\section*{Multiple steady states in self-inhibited tungsten growth}

\textbf{Problem.} Tungsten grows on an isothermal surface from WF$_6$ and excess SiH$_4$, which compete for the same adsorption sites. Derive the steady-state balance for WF$_6$. Find the condition under which it has three solutions, locate the point at which they first appear, and decide which of them are stable. Illustrate the result numerically.

\subsection*{1. Premises}

Let A denote WF$_6$ and B denote SiH$_4$. Concentrations are molar, and rates are counted per unit area of surface. The following premises define the model.

\begin{enumerate}
\item Gas and surface have one fixed temperature $T$, and the surface is uniform. All rate, adsorption and transport coefficients are positive constants.
\item The reactants are dilute in a carrier gas. The concentration of A is held at $c_0>0$ in the bulk gas and is $c\ge 0$ next to the surface. The flux of A to the surface is $h(c_0-c)$, where $h$ is the mass-transfer coefficient.
\item A and B each occupy one site of a single kind and are in Langmuir adsorption equilibrium with the adjacent gas, with constants $K_A$ and $K_B$. The carrier and the products occupy no sites.
\item The overall reaction is taken as $2\,\mathrm{WF_6}+3\,\mathrm{SiH_4}\to 2\,\mathrm{W}+3\,\mathrm{SiF_4}+6\,\mathrm{H_2}$, with no reaction in the gas. Its rate is set by a step between adsorbed A and adsorbed B, so that A is consumed at the rate $r=k_s\theta_A\theta_B$, where $\theta_A$ and $\theta_B$ are the fractional coverages.
\item Silane is in excess, which here means that its concentration $c_B$ next to the surface is a constant, independent of $r$.
\end{enumerate}

One further premise, on time dependence, is stated in Step 7.

\subsection*{2. Rate law}

Let $\theta_v$ be the fraction of vacant sites. Adsorption equilibrium gives $\theta_A=K_Ac\,\theta_v$ and $\theta_B=K_Bc_B\theta_v$. The site balance $\theta_v+\theta_A+\theta_B=1$ then gives $\theta_v=1/(1+K_Ac+K_Bc_B)$, so that
\begin{equation}
r=\frac{k_sK_AK_Bc_B\,c}{(1+K_Bc_B+K_Ac)^2}.
\end{equation}
Divide numerator and denominator by the constant $(1+K_Bc_B)^2$:
\begin{equation}\label{eq:rate}
r(c)=\frac{kc}{(1+Kc)^2},\qquad
K=\frac{K_A}{1+K_Bc_B},\qquad
k=\frac{k_sK_AK_Bc_B}{(1+K_Bc_B)^2}.
\end{equation}
The coefficient $k$ is a velocity, $K$ is an inverse concentration, and $\theta_A=Kc/(1+Kc)$. Differentiation gives
\begin{equation}\label{eq:slope}
r'(c)=k\,\frac{1-Kc}{(1+Kc)^3}.
\end{equation}
The rate is greatest at $Kc=1$, where A covers half of the sites. Beyond this point added WF$_6$ lowers $\theta_B$ by a larger fraction than it raises $\theta_A$, and the rate falls. This is the self-inhibition.

\subsection*{3. Steady-state balance}

In a steady state supply equals consumption:
\begin{equation}\label{eq:balance}
h(c_0-c)=\frac{kc}{(1+Kc)^2}.
\end{equation}
Define the scaled concentrations and the Damk\"ohler number by
\begin{equation}
u=Kc,\qquad u_0=Kc_0,\qquad D=\frac{k}{h}.
\end{equation}
Multiplying \eqref{eq:balance} by $K/h$ gives
\begin{equation}\label{eq:scaled}
u_0-u=\frac{Du}{(1+u)^2}.
\end{equation}
At $u=0$ the left side is positive and the right side vanishes. For $u\ge u_0$ the left side is zero or negative and the right side is positive. Every steady state therefore lies in $0<u<u_0$.

Clearing the denominator in \eqref{eq:scaled} gives the cubic
\begin{equation}\label{eq:cubic}
u^3-(u_0-2)u^2+(D+1-2u_0)u-u_0=0,
\end{equation}
so there are at most three steady states. Since $u>0$, we may also solve \eqref{eq:scaled} for $D$:
\begin{equation}\label{eq:G}
D=G(u),\qquad G(u)=\frac{(u_0-u)(1+u)^2}{u}.
\end{equation}
On $0<u<u_0$ the function $G$ is continuous and positive. It tends to $+\infty$ as $u\to0$ and to zero as $u\to u_0$. By the intermediate value theorem there is at least one steady state for each $D>0$. The number of states is the number of times that $G$ takes the value $D$.

\subsection*{4. The threshold}

Multiply out \eqref{eq:G}:
\begin{equation}\label{eq:Gexp}
G(u)=-u^2+(u_0-2)u+2u_0-1+\frac{u_0}{u}.
\end{equation}
Its derivative is
\begin{equation}\label{eq:Gprime}
G'(u)=-2u+u_0-2-\frac{u_0}{u^2}=-\frac{1+u}{u^2}\,q(u),
\end{equation}
where
\begin{equation}\label{eq:q}
q(u)=2u^2-u_0u+u_0=2\left(u-\frac{u_0}{4}\right)^2+\frac{u_0(8-u_0)}{8}.
\end{equation}
Thus $G'$ and $q$ have opposite signs.

\textbf{Necessity.} If $u_0<8$, the last term of \eqref{eq:q} is positive, so $q>0$ and $G'<0$ throughout. If $u_0=8$, then $q=2(u-2)^2$, and $G'<0$ except at the single point $u=2$. In both cases $G$ is strictly decreasing, and there is one steady state for each $D$.

\textbf{Sufficiency.} If $u_0>8$, then $q$ has the two real zeros
\begin{equation}\label{eq:upm}
u_\pm=\frac{u_0\pm\sqrt{u_0(u_0-8)}}{4}.
\end{equation}
The values $q(1)=2>0$, $q(2)=8-u_0<0$ and $q(u_0/2)=u_0>0$ show that
\begin{equation}
1<u_-<2<u_+<\frac{u_0}{2}.
\end{equation}
Both zeros therefore lie in the allowed interval, on the inhibited side of the rate maximum. Write $D_\pm=G(u_\pm)$. By \eqref{eq:Gprime}, $G$ falls from $+\infty$ to $D_-$ on $(0,u_-)$, rises from $D_-$ to $D_+$ on $(u_-,u_+)$, and falls from $D_+$ to zero on $(u_+,u_0)$. Hence $0<D_-<D_+$, and a value of $D$ strictly between them is taken once on each of the three monotonic pieces. There are then three steady states,
\begin{equation}
0<u_1<u_-<u_2<u_+<u_3<u_0.
\end{equation}
At $D=D_-$ or $D=D_+$ two of them merge in a double root, called a fold, and two distinct states remain. For $D<D_-$ or $D>D_+$ there is one state.

\subsection*{5. Limits of the range}

At a fold $q(u)=0$, which can be written either as $u^2=u_0(u-1)/2$ or as $u_0/u=u_0-2u$. Substituting these two forms into \eqref{eq:Gexp} leaves an expression linear in $u_\pm$:
\begin{equation}
D_\pm=\frac{u_0-8}{2}\,u_\pm+\frac{7u_0-2}{2}.
\end{equation}
Inserting \eqref{eq:upm} gives
\begin{equation}\label{eq:Dpm}
D_\pm=\frac{u_0^2+20u_0-8\pm\sqrt{u_0}\,(u_0-8)^{3/2}}{8}.
\end{equation}

\subsection*{6. The cusp}

Put $u_0=8+\varepsilon$ with $\varepsilon\ge0$. Equation \eqref{eq:Dpm} becomes
\begin{equation}
D_\pm=27+\frac{9}{2}\,\varepsilon+\frac{\varepsilon^2}{8}\pm\frac{\sqrt{8+\varepsilon}}{8}\,\varepsilon^{3/2}.
\end{equation}
In the $(u_0,D)$ plane both boundaries leave the point $(8,27)$ with the same slope $9/2$, and $(D_+-D_-)/\varepsilon^{3/2}\to1/\sqrt2$ as $\varepsilon\to0$. The boundaries thus meet in a cusp. There \eqref{eq:upm} gives $u_-=u_+=2$, and the cubic \eqref{eq:cubic} has a triple root:
\begin{equation}
u^3-6u^2+12u-8=(u-2)^3=0.
\end{equation}

To show that the whole range lies above $D=27$, solve $q(u)=0$ for $u_0$ and insert the result in \eqref{eq:G}. Along the folds,
\begin{equation}
u_0=\frac{2u^2}{u-1},\qquad
D=\frac{(1+u)^3}{u-1}=27+\frac{(u-2)^2(u+7)}{u-1}.
\end{equation}
Since $1<u_-<2$, it follows that $D_->27$ for every $u_0>8$.

\textbf{Result.} Under premises 1 to 5, the balance \eqref{eq:balance} has three distinct steady states for some range of $k/h$ if and only if
\begin{equation}
\boxed{Kc_0>8.}
\end{equation}
The range is $D_-<k/h<D_+$, with $D_\pm$ given by \eqref{eq:Dpm}. It opens at the cusp
\begin{equation}
\boxed{Kc_0=8,\qquad Kc=2,\qquad k/h=27,}
\end{equation}
where WF$_6$ covers $2/3$ of the sites.

\subsection*{7. Stability and hysteresis}

As a further premise, let the flux law and the adsorption equilibrium hold at each instant, and let A be stored in the adsorbed layer, of site density $\Gamma$, and in a well-mixed gas layer of thickness $\ell$. The stored amount per unit area is $N=\ell c+\Gamma\theta_A$, and its balance reads
\begin{equation}\label{eq:dyn}
N'(c)\,\frac{dc}{dt}=h(c_0-c)-r(c)=\frac{h}{K}\,\frac{u}{(1+u)^2}\,\bigl[G(u)-D\bigr],
\end{equation}
with $N'(c)=\ell+\Gamma K/(1+Kc)^2>0$. To first order, a small departure $\delta c$ from a steady state obeys
\begin{equation}
\frac{d\,\delta c}{dt}=-\frac{hS}{N'(c)}\,\delta c,\qquad S=1+\frac{r'(c)}{h}.
\end{equation}
Using \eqref{eq:slope} and the steady-state condition $D=G(u)$,
\begin{equation}\label{eq:S}
S=1+\frac{D(1-u)}{(1+u)^3}=1+\frac{(u_0-u)(1-u)}{u(1+u)}=\frac{q(u)}{u(1+u)}.
\end{equation}
The polynomial $q$ is negative between $u_-$ and $u_+$ and positive outside. Hence $u_1$ and $u_3$ are stable and $u_2$ is unstable, whatever the positive values of $\ell$ and $\Gamma$. Because the steady rate is $r=(h/K)(u_0-u)$, the state $u_1$ is the fast one and $u_3$ is the slow, inhibited one.

Let $D$ be raised quasi-statically at fixed $u_0$. The inhibited state persists up to $D_+$, where it merges with $u_2$. Just beyond $D_+$ the right side of \eqref{eq:dyn} is negative for all $u$ above the one remaining root, so $u$ falls to that root. When $D$ is lowered again, the fast state persists down to $D_-$, and just below $D_-$ the concentration rises to the inhibited state. The roots of \eqref{eq:cubic} have the product $u_0$, and $u_\pm$ is a double root at $D_\pm$. The two jumps are therefore
\begin{equation}\label{eq:jump}
u_\pm\;\longrightarrow\;\frac{u_0}{u_\pm^2}\qquad\text{at}\quad D=D_\pm .
\end{equation}
They occur at different values of $D$, so the growth rate shows hysteresis.

\subsection*{8. Numerical illustration}

Take $T=600$ K and a bulk WF$_6$ concentration $c_0=0.002$ mol/m$^3$. For an ideal gas, with gas constant $R$, the partial pressure is $c_0RT=9.98$ Pa. Assume the model parameters $K=10000$ m$^3$/mol, $k=200$ cm/s and $h=2$ cm/s, and assume a molar density of the film $n_{\mathrm W}=0.1$ mol/cm$^3$. The results below belong to this model. Each WF$_6$ molecule consumed deposits one tungsten atom, so the growth rate is $v=r/n_{\mathrm W}$.

The threshold $c_0=8/K$ corresponds to a partial pressure of 3.99 Pa. The chosen feed has $u_0=20$, which is above the threshold. Equations \eqref{eq:upm} and \eqref{eq:Dpm} give
\begin{equation}
u_-=1.13,\qquad u_+=8.87,\qquad D_-=75.8,\qquad D_+=122.2.
\end{equation}
The value $D=100$ lies between $D_-$ and $D_+$, so there are three states. The cubic \eqref{eq:cubic} is
\begin{equation}
u^3-18\,u^2+61\,u-20=0.
\end{equation}
Its roots follow, with the growth rates from \eqref{eq:rate} and the stability factors from \eqref{eq:S}.

\begin{center}
\begin{tabular}{lccccl}
\hline
State & $u=Kc$ & $\theta_A$ & $v$ (nm/s) & $S$ & Stability\\
\hline
$u_1$ & 0.367 & 0.268 & 0.393 & $25.8$ & stable\\
$u_2$ & 4 & 0.800 & 0.320 & $-1.40$ & unstable\\
$u_3$ & 13.6 & 0.932 & 0.127 & $0.597$ & stable\\
\hline
\end{tabular}
\end{center}

At the same temperature, feed and transport coefficient, the two stable growth rates differ by a factor of 3.08.

At fixed $k$ and $c_0$, the three states exist for $h$ between $k/D_+=1.64$ cm/s and $k/D_-=2.64$ cm/s. If $h$ is lowered through the first value with the surface in the inhibited state, \eqref{eq:jump} shows that the growth rate jumps up from 0.182 to 0.323 nm/s. If $h$ is then raised through the second value, the growth rate drops from 0.498 to 0.112 nm/s.

Consumption, $r/n_{\mathrm W}$, is compared with supply, $h(c_0-c)/n_{\mathrm W}$, in the figure, at fixed $k=200$ cm/s and $u_0=20$ and for three values of $h$. The middle supply line, with $h=2$ cm/s, crosses the rate curve at the three steady states of the table. The lower and upper lines, with $h=1.64$ and $2.64$ cm/s, touch the curve at the folds $u_+$ and $u_-$, from which the surface jumps to the one other intersection on the same line.

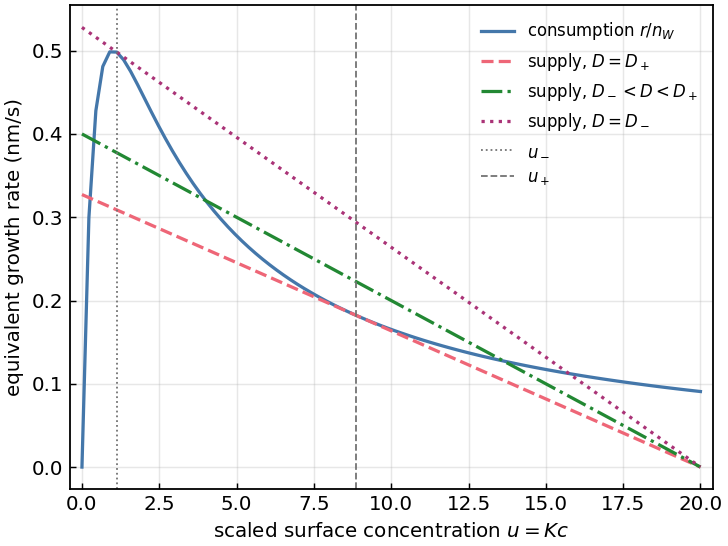

